\section*{Question: is a slightly biased tunnelling defect in silica spread over both wells?}

I am modelling a two-level tunnelling system in vitreous silica, say in an amorphous SiO$_2$ gate oxide, as a single coordinate $x$ of mass $m$ in the potential
\begin{equation}\label{eq:V}
V(x)=\begin{cases}
V_0\,(x^2/a^2-1)^2, & x<0,\\
\eta+(V_0-\eta)\,(x^2/a^2-1)^2, & x\ge 0.
\end{cases}
\end{equation}
The parameters are assumed round values for a model defect: $m=60$ amu, half-separation $a=0.03$ nm, barrier height $V_0=30$ meV and offset of the right minimum $\eta=0.05$ meV.

The offset is less than a hundredth of the barrier, so I would like to treat the wells as identical and use the even and odd combinations of the two well states. Is that allowed? What are the two lowest WKB levels, and how much of the ground state lies in the upper well?

\section*{Answer}

It is not allowed. The bias has to be compared with the tunnel splitting, which is exponentially small, and in your model the bias is 50 times that splitting. The ground state is therefore localised in the lower well.

\subsection*{Notation}

Take an energy $E$ above both minima and below the barrier top, with turning points $x_1<x_2<x_3<x_4$, and put $p(x)=\sqrt{2m|E-V(x)|}$. The two well phases and the barrier integral are
\begin{equation}\label{eq:phases}
\theta_L=\frac1\hbar\int_{x_1}^{x_2}p\,dx,\qquad
\theta_R=\frac1\hbar\int_{x_3}^{x_4}p\,dx,\qquad
K=\frac1\hbar\int_{x_2}^{x_3}p\,dx .
\end{equation}
The WKB levels obey the condition
\begin{equation}\label{eq:quant}
\tan\theta_L\,\tan\theta_R=4e^{2K},
\end{equation}
which is derived below. Let $E_L$ and $E_R$ be the lowest Bohr--Sommerfeld levels of the separate wells, defined by $\theta_j(E_j)=\pi/2$ for $j=L,R$. Their mean and their difference, the bias, are
\begin{equation}
\bar E=\tfrac12(E_L+E_R),\qquad \varepsilon=E_R-E_L>0 .
\end{equation}
The bias differs from $\eta$ because the two wells have different zero-point energies.

Half a classical period in well $j$ is $m\int dx/p=\pi/\omega_j$, where $\omega_j$ is the angular frequency of the orbit. Differentiating \eqref{eq:phases} then gives $d\theta_j/dE=\pi/(\hbar\omega_j)$, so to first order in $E-E_j$
\begin{equation}\label{eq:lin}
\theta_j=\frac\pi2+\delta_j,\qquad \delta_j=\frac{\pi(E-E_j)}{\hbar\omega_j}.
\end{equation}
With $\omega_j$ evaluated at $E_j$ and $K$ at $\bar E$, define
\begin{equation}\label{eq:Delta}
\omega=\sqrt{\omega_L\omega_R},\qquad \Delta=\frac{\hbar\omega}{\pi}\,e^{-K}.
\end{equation}
For the potential \eqref{eq:V} the integrals give $E_L=6.664$ meV, $\hbar\omega_L=13.01$ meV, $\hbar\omega_R=13.00$ meV and $K=8.45$. The two small energies are $\varepsilon=0.0443$ meV and $\Delta=8.90 \times 10^{-4}$ meV.

\subsection*{A wrong attempt}

\textbf{The argument in this section is wrong, and so are its results.} It follows the proposal in the question.

\emph{Step 1.} The bias is a small fraction of the vibrational quantum, $\varepsilon/\hbar\omega=0.00341$. At $E=\bar E$ the two phases differ by $0.0107$ rad, while each is close to $\pi/2$. Drop the difference and write
\begin{equation}\label{eq:slip}
\theta_L=\theta_R=\theta=\frac\pi2+\frac{\pi(E-\bar E)}{\hbar\omega}\qquad\text{(wrong)}.
\end{equation}

\emph{Step 2.} Condition \eqref{eq:quant} becomes $\cot\theta=\pm\frac12e^{-K}$. Since $\cot\theta\simeq-(\theta-\pi/2)$ near $\pi/2$, the levels are
\begin{equation}\label{eq:wrongE}
E_\pm=\bar E\pm\tfrac12\Delta\qquad\text{(wrong)}.
\end{equation}

\emph{Step 3.} With identical wells the states are the even and odd combinations of the well states $|L\rangle$ and $|R\rangle$. The weight of the ground state in the far, upper well is then
\begin{equation}\label{eq:wrongP}
P_{\rm far}=\tfrac12\qquad\text{(wrong)}.
\end{equation}

\emph{Step 4.} Restore the bias as a perturbation that adds $-\varepsilon/2$ in the left well and $+\varepsilon/2$ in the right well. Its expectation value vanishes in both combinations, so the first-order shifts are zero. This seems to confirm a gap of $8.90 \times 10^{-4}$ meV and a ground state shared equally between the wells.

\subsection*{The symptom}

Put the claimed levels back into the condition they are supposed to solve. For $\varepsilon>\Delta$, both energies \eqref{eq:wrongE} lie between $E_L$ and $E_R$. There $\theta_L$ is slightly above $\pi/2$ and $\theta_R$ slightly below it, so the two tangents have opposite signs. The left side of \eqref{eq:quant} is negative, whereas its right side is positive.

Quantitatively, $\tan\theta_j\simeq-1/\delta_j$, and \eqref{eq:lin} and \eqref{eq:Delta} give
\begin{equation}\label{eq:residual}
\frac{\tan\theta_L\tan\theta_R}{4e^{2K}}\simeq\frac{\Delta^2}{4(E-E_L)(E-E_R)} .
\end{equation}
A level must make this ratio equal to 1. At $E=\bar E\pm\Delta/2$ it equals $\Delta^2/(\Delta^2-\varepsilon^2)$, which in your model is $-4.03 \times 10^{-4}$. Both the sign and the magnitude are wrong.

A second symptom needs no numbers. Let the barrier become impenetrable, $K\to\infty$, at fixed $E_L$ and $E_R$. Then \eqref{eq:quant} requires one of the tangents to diverge, so the levels tend to $E_L$ and $E_R$. The energies \eqref{eq:wrongE} instead merge at $\bar E$, which is a level of neither well.

\subsection*{The faulty line}

The fault is \eqref{eq:slip}. The tangent has a pole at $\pi/2$, so the quantities that enter \eqref{eq:quant} are the distances $\delta_j$ from that pole, and the condition reads
\begin{equation}
\delta_L\,\delta_R=\tfrac14e^{-2K}.
\end{equation}
For equal phases the two solutions, $\delta=\pm\frac12e^{-K}$, are separated by $e^{-K}$. The discarded phase difference must be small on this scale, and comparing it with $\pi/2$ decides nothing. For $\omega_L\simeq\omega_R$ the relevant ratio is
\begin{equation}
\frac{\theta_L-\theta_R}{e^{-K}}\simeq\frac{\pi\varepsilon}{\hbar\omega}\,e^{K}=\frac{\varepsilon}{\Delta}.
\end{equation}
Step 1 dropped a phase of $0.0107$ rad while keeping one of $e^{-K}=2.15 \times 10^{-4}$ rad. Equal sharing between the wells requires $\varepsilon\ll\Delta$, as \eqref{eq:weight} below shows, and the attempt assumed it on the strength of $\varepsilon\ll\hbar\omega$.

\subsection*{The mended derivation}

The premises are a single isolated coordinate, four simple turning points, WKB wavefunctions between them, and $e^{-K}\ll1$. At each turning point let $\varphi$ and $s$ be the positive integrals of $p/\hbar$ measured from that point into the allowed and the forbidden region, respectively. The asymptotic forms of the Airy functions Ai and Bi give the connection rules
\begin{equation}\label{eq:connect}
\frac{e^{-s}}{\sqrt p}\;\leftrightarrow\;\frac{2\cos(\varphi-\pi/4)}{\sqrt p},\qquad
\frac{e^{s}}{\sqrt p}\;\leftrightarrow\;-\frac{\sin(\varphi-\pi/4)}{\sqrt p}.
\end{equation}

\emph{Matching.} The solution that decays for $x<x_1$ continues into the left well by the first rule, with a real amplitude $C_L$. If $\varphi$ is now measured from $x_2$, the phase accumulated from $x_1$ is $\theta_L-\varphi$, and
\begin{equation}\label{eq:left}
\begin{aligned}
\psi&=\frac{2C_L}{\sqrt p}\cos\left(\theta_L-\varphi-\frac\pi4\right)\\
&=\frac{2C_L}{\sqrt p}\left[\sin\theta_L\cos\left(\varphi-\frac\pi4\right)-\cos\theta_L\sin\left(\varphi-\frac\pi4\right)\right].
\end{aligned}
\end{equation}
Applying \eqref{eq:connect} at $x_2$ gives, inside the barrier,
\begin{equation}
\psi=\frac{C_L}{\sqrt p}\left[\sin\theta_L\,e^{-s}+2\cos\theta_L\,e^{s}\right],
\end{equation}
with $s$ measured from $x_2$. The solution that decays for $x>x_4$ has the same form with $L\to R$ and $s\to K-s$. Equating the coefficients of $e^{-s}$ and of $e^{s}$ in the two expressions yields
\begin{equation}\label{eq:match}
C_L\sin\theta_L=2C_R\,e^{K}\cos\theta_R,\qquad
2C_L\cos\theta_L=C_R\,e^{-K}\sin\theta_R .
\end{equation}
A nonzero solution requires $\sin\theta_L\sin\theta_R=4e^{2K}\cos\theta_L\cos\theta_R$, which is \eqref{eq:quant}.

\emph{Reduction to two levels.} Suppose in addition that $|\delta_j|\ll1$, which for this pair of levels means $\varepsilon,\Delta\ll\hbar\omega_j$, and hold $K$ and the $\omega_j$ constant across the pair. No assumption is made about $\varepsilon/\Delta$. With $\sin\theta_j\simeq1$ and $\cos\theta_j\simeq-\delta_j$, the equations \eqref{eq:match} become
\begin{equation}\label{eq:linmatch}
\delta_LC_L=-\tfrac12e^{-K}C_R,\qquad \delta_RC_R=-\tfrac12e^{-K}C_L .
\end{equation}
Take the weight of a well to be the integral of $\psi^2$ over its allowed region, with the squared cosine replaced by its mean of $1/2$. This gives $2C_j^2\int dx/p=2\pi C_j^2/(m\omega_j)$. The probability amplitudes of the wells are therefore $c_j\propto C_j/\sqrt{\omega_j}$, normalised to $c_L^2+c_R^2=1$. Inserting these and \eqref{eq:lin} into \eqref{eq:linmatch} gives
\begin{equation}\label{eq:H}
H\begin{pmatrix}c_L\\c_R\end{pmatrix}=E\begin{pmatrix}c_L\\c_R\end{pmatrix},\qquad
H=\begin{pmatrix}E_L&-\Delta/2\\-\Delta/2&E_R\end{pmatrix},
\end{equation}
with the $\Delta$ of \eqref{eq:Delta}.

\emph{Levels.} The secular equation is $(E-E_L)(E-E_R)=\Delta^2/4$, so
\begin{equation}\label{eq:levels}
\boxed{E_\pm=\bar E\pm\tfrac12W,\qquad W=\sqrt{\varepsilon^2+\Delta^2}.}
\end{equation}
These levels lie outside the interval from $E_L$ to $E_R$, make the ratio \eqref{eq:residual} equal to 1, and tend to $E_L$ and $E_R$ as $K\to\infty$. Both symptoms are gone.

\emph{Weights.} For the lower level the first row of \eqref{eq:H} gives $c_R/c_L=(W-\varepsilon)/\Delta$. Using $\Delta^2=(W-\varepsilon)(W+\varepsilon)$,
\begin{equation}\label{eq:weight}
\boxed{P_{\rm far}=c_R^2=\frac12\left(1-\frac{\varepsilon}{W}\right)\simeq\left(\frac{\Delta}{2\varepsilon}\right)^2\quad\text{for }\varepsilon\gg\Delta .}
\end{equation}
By orthogonality the upper state has the same weight in the left well. The attempt's results \eqref{eq:wrongE} and \eqref{eq:wrongP} are the opposite limit, $\varepsilon/\Delta\to0$, of \eqref{eq:levels} and of the full expression in \eqref{eq:weight}.

\emph{Motion.} Since $(H-\bar E)^2$ is $W^2/4$ times the unit matrix, the evolution operator is, up to an overall phase, $\cos(Wt/2\hbar)-2i(H-\bar E)\sin(Wt/2\hbar)/W$. A particle started in the left well is found in the right well at time $t$ with probability
\begin{equation}\label{eq:transfer}
P_{L\to R}(t)=\frac{\Delta^2}{W^2}\sin^2\frac{Wt}{2\hbar}.
\end{equation}
The attempt, which has $W=\Delta$, would predict complete transfer.

\subsection*{Why Step 4 confirmed nothing}

In the basis of the even and odd combinations, \eqref{eq:H} reads
\begin{equation}
H-\bar E=-\frac12\begin{pmatrix}\Delta&\varepsilon\\ \varepsilon&-\Delta\end{pmatrix}.
\end{equation}
The bias is purely off-diagonal, so its first-order shift vanishes whatever its size. The perturbation series for the gap is the expansion $W=\Delta+\varepsilon^2/(2\Delta)+\dots$ of \eqref{eq:levels}. The square root has branch points at $\varepsilon=\pm i\Delta$, so this series diverges for $\varepsilon>\Delta$.

The variational principle rejects the even combination in the same range. Its energy expectation is $\bar E-\Delta/2$, while the localised trial state $|L\rangle$ has $\bar E-\varepsilon/2$, which is lower when $\varepsilon>\Delta$. Spreading equally over both wells gains $\Delta/2$ from tunnelling and costs $\varepsilon/2$ in bias.

\subsection*{Size of the error}

The following values belong to the model defect with the assumed parameters of the question.

\begin{center}
\begin{tabular}{llll}
\hline
Quantity & Wrong & Mended & The wrong value is\\
\hline
Gap (meV) & $8.90 \times 10^{-4}$ & $0.0443$ & $50$ times too small\\
Far-well weight & $1/2$ & $1.01 \times 10^{-4}$ & $5000$ times too large\\
Largest $P_{L\to R}$ & $1$ & $4.03 \times 10^{-4}$ & $2500$ times too large\\
\hline
\end{tabular}
\end{center}

The gap is mostly bias. Tunnelling adds $W-\varepsilon=8.93 \times 10^{-6}$ meV to it according to \eqref{eq:levels}, and solving \eqref{eq:quant} numerically with the full energy dependence of all three integrals gives $8.93 \times 10^{-6}$ meV for the same difference.

For a check without any WKB step, diagonalise the Hamiltonian with the potential \eqref{eq:V} in a basis of 40 sinc functions, centred on a grid of spacing $0.09\,a$ that is symmetric about $x=0$. The gap comes out as $0.0443$ meV, and the ground-state probability on the whole half-line $x>0$ as $1.18 \times 10^{-4}$. The first agrees with \eqref{eq:levels} within one per cent and the second with the well weight \eqref{eq:weight} within a factor of two, whereas the wrong weight exceeds both by more than a factor of a thousand.

By \eqref{eq:weight}, a far-well weight of at least $1/4$ requires $\varepsilon\le\Delta/\sqrt3$. At the present $\Delta$ this means a bias of at most $5.14 \times 10^{-4}$ meV, and the bias of your model defect is 86 times larger.

The far-well weight stays near the wrong attempt's $1/2$ only while $\varepsilon\ll\Delta$, bends over around $\varepsilon=\Delta$, and then falls as $(\Delta/2\varepsilon)^2$. The plot shows \eqref{eq:weight} and this limit against $\varepsilon/\Delta$, the only parameter on which they depend. Your defect, at $\varepsilon/\Delta=50$, lies far down the tail, and the weight found by diagonalisation sits just above the curve there.

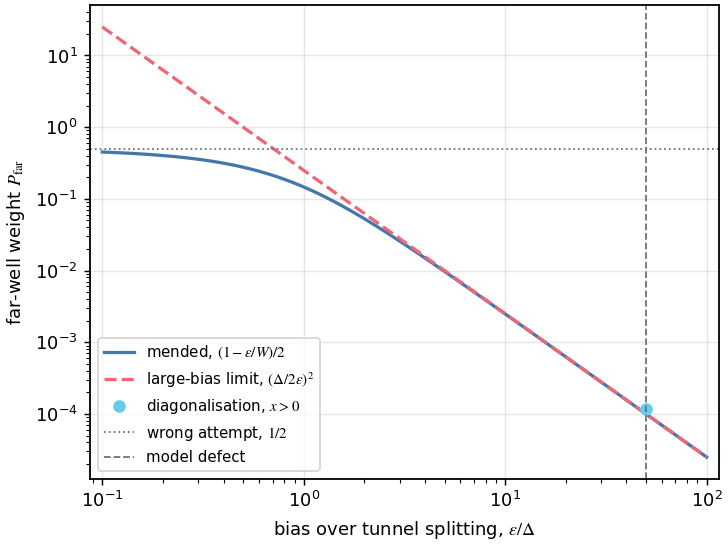

